Current through a silicon transistor can break silicon–hydrogen bonds at the oxide interface even when a single electron gains far less than the bond energy from the drain bias $V_D$. In a simple model, the bond is a ladder of ten equal vibrational quanta, 2.5 eV in all, at a lattice temperature of 300 K. It can break in three ways: by climbing one quantum at a time, by a final large kick while already excited, or by one unusually hot electron striking it in its ground level.

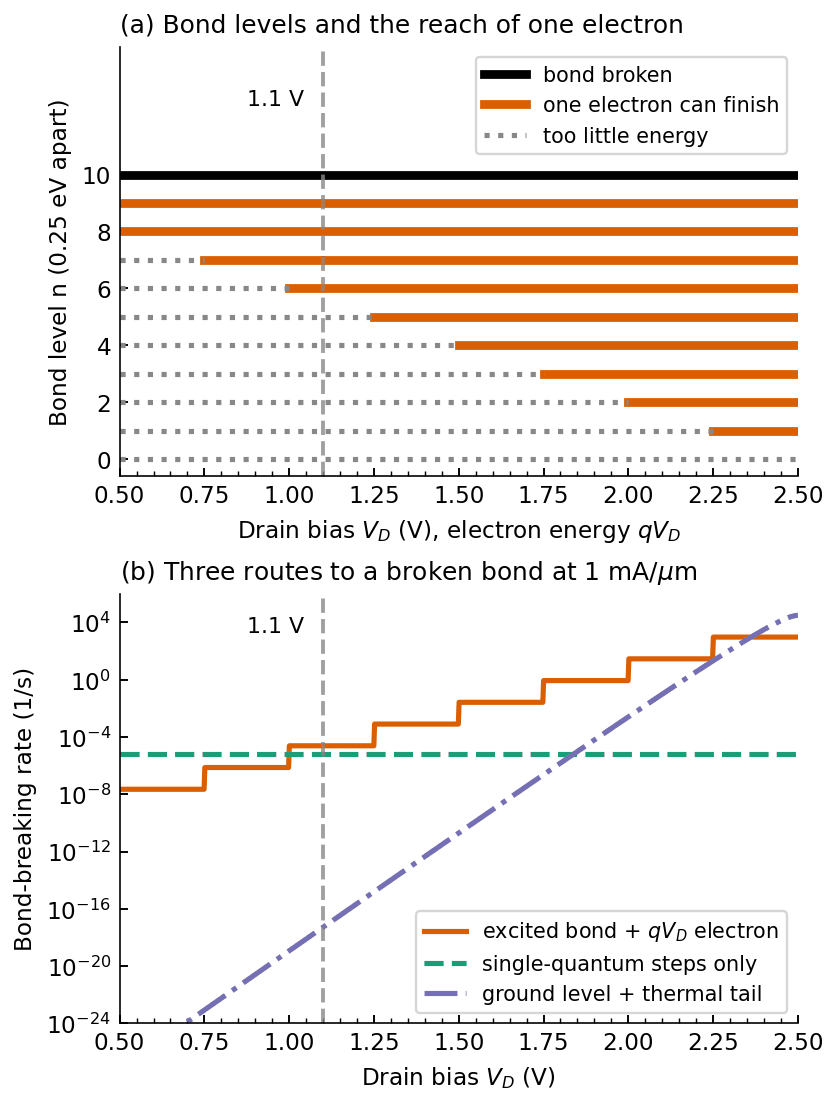

Follow the 1.1 V line down through panel (a). The lowest orange bar it crosses marks the excitation the bond must already hold for one electron to finish the break. In panel (b), inverting the rates on the same line gives mean waits of about half a day for the finishing kick, two days for single-quantum steps, and billions of years for the thermal tail. The first two routes are comparable; the third is negligible.

The slopes show why. Between 1.0 and 2.0 V the dash-dotted curve rises by about 16 decades, the staircase by only about 6. Both follow nearly Boltzmann factors, whose steepness varies as $1/T$. The dash-dotted curve reflects electrons that start at 300 K, and the staircase reflects the bond's vibration, so the vibrational temperature is roughly $300\ \mathrm{K}\times 16/6 = 800\ \mathrm{K}$. The current heats the vibration far above the lattice, and excited bonds are much less rare than electrons with the missing energy.

The thermal tail leads only near the right-hand edge, where the dash-dotted curve overtakes the last tread. At the low-bias end, single-quantum steps lead, but their flat line assumes a fixed current, which in a device usually falls with bias. The rates rest on round parameters and leave out energy exchange between electrons, which could add substantially to the damage; they are not lifetime predictions.